# Directional size effect in a channel with a hexagonal Fermi cylinder

## Problem

A PtCoO₂ channel of width $w=$ 50 µm, thickness $t=$ 1 µm and length $L=$ 500 µm is held at 4 K. Its conducting sheets lie parallel to the film plane. The channel is represented by a model conductor with these assumed properties:

- The Fermi surface is one hexagonal cylinder per Brillouin zone, with its axis normal to the sheets and six equal flat facets. The facet length in the plane is $a=$ 10 nm⁻¹ (assumed).
- The conducting sheets are spaced by $d=$ 0.6 nm (assumed), so the cylinder has height $2\pi/d$.
- All facets have the same speed $v$ and the same bulk mean free path $\lambda=$ 5 µm at the stated temperature (assumed).
- Each sidewall reflects a fraction $p=$ 0.2 of the electrons specularly and the rest diffusely (assumed).

Two orientations are compared. In orientation A the channel runs along a facet velocity, which is the outward normal of a facet. In orientation B the channel is turned by $\pi/6$ from that direction.

1. Find the wide-channel sidewall correction for A and B.
2. Find the bulk resistivity of the model.
3. Find the resistance of the channel in each orientation.
4. Another pair of channels has the same dimensions, $a$ and $d$, but unknown $\lambda$ and $p$, common to both channels. The given readings are $R'_A=$ 3.30 mΩ and $R'_B=$ 3.36 mΩ. Find $\lambda$ and $p$, and find how they change if $R'_B$ is higher by 0.01 mΩ.

## Result

Let $\sigma$ be the conductivity averaged over the width and $\sigma_0$ the bulk value. For $w\gg\lambda$ the fractional loss of conductivity is

$$
1-\frac{\sigma}{\sigma_0}=\delta,\qquad \delta=C\,(1-p)\,\frac{\lambda}{w},
$$

$$
C_A=\frac{\sqrt3}{6},\qquad C_B=\frac12,\qquad \frac{C_B}{C_A}=\sqrt3 .
$$

To first order in $\lambda/w$, the same $\delta$ is the fractional rise of the resistivity. The bulk resistivity is

$$
\rho_0=\frac{2\pi^2\hbar\,d}{3e^2\lambda a}.
$$

The numerical answers for the model are:

- **Conductivity loss:** 2.31 % in A and 4 % in B.
- **Bulk resistivity:** 3.24 × 10⁻¹⁰ Ω m.
- **Resistance:** 3.320 mΩ in A and 3.379 mΩ in B.
- **Second pair:** $\lambda=$ 5.03 µm and $p=$ 0.18. With the higher reading, $\lambda=$ 5.05 µm and $p=$ 0.054.

## Solution

### Conventions and transport equation

The $x$ axis runs along the channel, and the sidewalls lie at $y=0$ and $y=w$. Electrons have charge $-e$ with $e>0$, and the electric field $E$ points along $x$. Facet $j$ has velocity

$$
\mathbf v_j=v(\cos\theta_j,\sin\theta_j,0).
$$

The angles are $\theta_j=j\pi/3$ in A and $\theta_j=j\pi/3+\pi/6$ in B, with $j=0,\dots,5$. Since $v_z=0$, no electron travels towards the top or bottom surface. The thickness therefore enters the resistance through the cross-section $wt$ and leaves the resistivity unchanged.

Write the steady distribution on facet $j$ as

$$
f=f_0+\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\Phi_j(y),
$$

where $f_0$ is the equilibrium distribution. The relaxation time is $\tau=\lambda/v$. To first order in $E$, the Boltzmann equation becomes

$$
v\sin\theta_j\,\frac{d\Phi_j}{dy}+eEv\cos\theta_j=-\frac{\Phi_j}{\tau}.
$$

Far from the walls the derivative vanishes, which gives the bulk solution

$$
\Phi_j^{(0)}=-eE\lambda\cos\theta_j .
$$

This is the energy that the field supplies to an electron over one relaxation time.

The quantities $a$, $v$ and $\lambda$ are taken as constant over the energies where $-\partial f_0/\partial\varepsilon$ contributes, and the integral of this function over the band is taken as 1. Under these premises the temperature enters the result through the value of $\lambda$.

### Sidewall conditions

Specular reflection reverses $v_y$ and keeps $v_x$, so it sends $\theta$ to $-\theta$. Both sets of angles contain $-\theta$ whenever they contain $\theta$, modulo $2\pi$. Specular reflection therefore carries each facet into another facet, or into itself if $v_y=0$.

Diffuse reflection gives every outgoing facet the same value $\Phi_d$, fixed by zero net particle flow into the wall. Each set of angles also contains $\pi-\theta$ whenever it contains $\theta$. These two facets have equal $v_y$ and opposite $v_x$. Their driving terms are opposite, so their $\Phi$ are opposite too. The incoming flow perturbation cancels in such pairs, and therefore $\Phi_d=0$.

The same pairing cancels the charge perturbation and the transverse current at each $y$. No transverse field is needed, and relaxation towards $f_0$ conserves the local charge.

### Distribution across the channel

Put $s=\lvert\sin\theta_j\rvert$, and first take $s>0$. For electrons moving towards larger $y$ the solution has the form

$$
\Phi^{+}(y)=\Phi^{(0)}\left[1-A\,e^{-y/(\lambda s)}\right].
$$

Its mirror partner moves towards smaller $y$ and has the same $\Phi^{(0)}$:

$$
\Phi^{-}(y)=\Phi^{(0)}\left[1-A\,e^{-(w-y)/(\lambda s)}\right].
$$

At $y=0$ the outgoing distribution is $p$ times the incoming one, so $\Phi^+(0)=p\,\Phi^-(0)$. With $q=e^{-w/(\lambda s)}$ this condition reads

$$
1-A=p(1-Aq)
\quad\Longrightarrow\quad
A=\frac{1-p}{1-pq}.
$$

By mirror symmetry, the condition at $y=w$ gives the same $A$. The average across the width is

$$
\frac1w\int_0^w\frac{\Phi^{+}}{\Phi^{(0)}}\,dy
=1-(1-p)\,\frac{\lambda s}{w}\,\frac{1-q}{1-pq}.
$$

The average of $\Phi^-/\Phi^{(0)}$ has the same value. A facet with $s=0$ meets neither sidewall and keeps its bulk distribution, so its average is 1.

### Part 1: the directional coefficients

Each facet contributes to the longitudinal current in proportion to $\cos\theta_j\,\Phi_j$. One factor $\cos\theta_j$ comes from the velocity and the other from the work done by the field. The conductivity weight of a facet is therefore $\cos^2\theta_j$.

For $w\gg\lambda$ the exponential $q$ tends to zero, and the loss becomes

$$
1-\frac{\sigma}{\sigma_0}
=(1-p)\frac{\lambda}{w}\,
\frac{\sum_j\cos^2\theta_j\,\lvert\sin\theta_j\rvert}{\sum_j\cos^2\theta_j}.
$$

The last fraction is $C$. The facets fall into these groups:

| Orientation | Number of facets | $\cos^2\theta$ | $\lvert\sin\theta\rvert$ | Contribution to numerator |
|---|---:|---:|---:|---:|
| A | 2 | 1 | 0 | 0 |
| A | 4 | 1/4 | $\sqrt3/2$ | $\sqrt3/2$ |
| B | 4 | 3/4 | 1/2 | 3/2 |
| B | 2 | 0 | 1 | 0 |

The denominator is 3 in both orientations, so the bulk conductivity is the same along both directions. Division gives

$$
C_A=\frac{\sqrt3/2}{3}=\frac{\sqrt3}{6},\qquad
C_B=\frac{3/2}{3}=\frac12 .
$$

In A, two facets carry two thirds of the bulk current parallel to the sidewalls and lose none of it. In B, all the current is carried by four facets whose electrons reach the sidewalls. The two remaining facets move straight across the channel and carry no longitudinal current.

For the given channel, the common factor is $(1-p)\lambda/w=$ 0.0800, a ratio of two lengths in µm. Multiplication by the coefficients gives $\delta_A=$ 0.0231 and $\delta_B=$ 0.0400.

### Check of the wide-channel limit

In each orientation, all the facets that lose current share one value of $s$. The finite-width loss can therefore be written as

$$
1-\frac{\sigma}{\sigma_0}
=\delta\,\frac{1-q}{1-pq}
=\delta\left[1-\frac{(1-p)q}{1-pq}\right],
$$

with

$$
q_A=e^{-2w/(\sqrt3\lambda)},\qquad q_B=e^{-2w/\lambda}.
$$

The conductivity loss has no term in $(\lambda/w)^2$ or in any higher power. Its departure from the linear law is exponentially small in $w/\lambda$. For the given data, the linear law overstates the loss by a fraction 7.7 × 10⁻⁶ in A and 1.6 × 10⁻⁹ in B. The values of $\delta$ can therefore be used at the precision printed here.

In both orientations the loss follows a straight line at small $\lambda/w$ and then falls below it, earlier in A than in B. The curves show the finite-width loss and the linear law $\delta$ against $\lambda/w$, with the specularity held at $p=$ 0.2. The vertical line marks the given channel, at $\lambda/w=$ 0.100, where the two results cannot be told apart in either orientation.

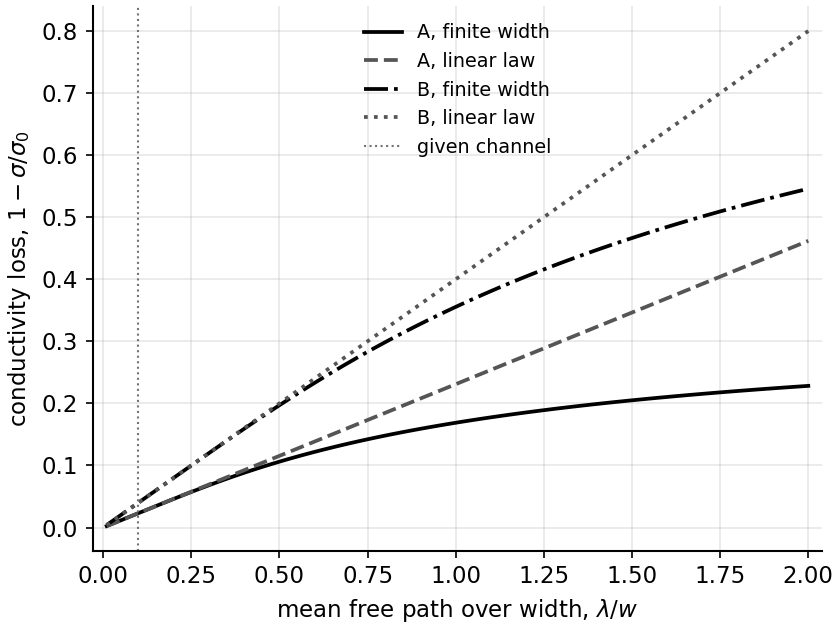

### Part 2: bulk resistivity

One facet has area $a\,(2\pi/d)$ in $k$-space. An energy interval $d\varepsilon$ corresponds to a layer of thickness $d\varepsilon/(\hbar v)$ on it. With two spin states, the density of states of one facet per volume and energy is

$$
N=\frac{2}{(2\pi)^3}\,a\,\frac{2\pi}{d}\,\frac{1}{\hbar v}
=\frac{a}{2\pi^2\hbar v d}.
$$

The bulk current density is

$$
j_x=-eNv\sum_j\cos\theta_j\,\Phi_j^{(0)}
=e^2Nv\lambda E\sum_j\cos^2\theta_j
=3e^2Nv\lambda E .
$$

Insertion of $N$ removes the speed:

$$
\sigma_0=\frac{3e^2\lambda a}{2\pi^2\hbar d},\qquad
\rho_0=\frac1{\sigma_0}=\frac{2\pi^2}{3}\,\frac{\hbar}{e^2}\,\frac{d}{\lambda a}.
$$

The factor $\hbar/e^2$ is a resistance, 4110 Ω. The factor $d/(\lambda a)$ is a length, because $a$ is an inverse length, and equals 1.20 × 10⁻¹⁴ m. Their product with $2\pi^2/3$ is

$\rho_0=$ 3.24 × 10⁻¹⁰ Ω m.

### Part 3: resistance in the two orientations

Without sidewall loss, the channel would have the resistance

$$
R_0=\frac{\rho_0L}{wt}.
$$

The unit is Ω m × m/m² = Ω, and the value is $R_0=$ 3.244 mΩ. The sidewalls reduce the conductivity by the factor $1-\delta$, so

$$
R=\frac{R_0}{1-\delta}.
$$

This gives $R_A=$ 3.320 mΩ and $R_B=$ 3.379 mΩ. The turned channel has the larger resistance, by 1.76 %.

The excess resistances over $R_0$ are 0.0767 mΩ and 0.135 mΩ. Their ratio follows from the same formula:

$$
\frac{R_B-R_0}{R_A-R_0}
=\sqrt3\,\frac{1-\delta_A}{1-\delta_B}.
$$

Its value is 1.763, which is larger than $\sqrt3=$ 1.732. The ratio $\sqrt3$ belongs to the conductivity losses, and the excess resistances approach it as $\lambda/w$ tends to zero.

### Part 4: mean free path and specularity from two readings

Let $u=(1-p)\lambda/w$, and let $R'_0$ be the resistance without sidewall loss. The two readings obey

$$
\frac1{R'_A}=\frac1{R'_0}\left(1-\frac{\sqrt3}{6}u\right),\qquad
\frac1{R'_B}=\frac1{R'_0}\left(1-\frac u2\right).
$$

Multiply the first equation by $\sqrt3$ and subtract the second. The terms in $u$ cancel, which leaves

$$
R'_0=\frac{\sqrt3-1}{\sqrt3/R'_A-1/R'_B},\qquad
u=2\left(1-\frac{R'_0}{R'_B}\right).
$$

The readings give $R'_0=$ 3.221 mΩ and $u=$ 0.0825. Hence $(1-p)\lambda=uw=$ 4.12 µm.

The two resistances determine this product. The mean free path itself follows from the bulk resistivity $\rho'_0=R'_0wt/L=$ 3.22 × 10⁻¹⁰ Ω m together with the known $a$ and $d$:

$$
\lambda=\frac{2\pi^2\hbar d}{3e^2a\rho'_0},\qquad
p=1-\frac{uw}{\lambda}.
$$

The results are $\lambda=$ 5.03 µm and $p=$ 0.18. Insertion of these values into the finite-width formula reproduces both readings to within one part in a million.

If $R'_B$ is raised by 0.01 mΩ while $R'_A$ is kept, the same steps give $\lambda=$ 5.05 µm and $p=$ 0.054. The relative change of $p$ is larger than that of $\lambda$. The specularity depends on the small difference between the two readings through $u$, whereas $\lambda$ depends on $R'_0$, which lies close to both of them.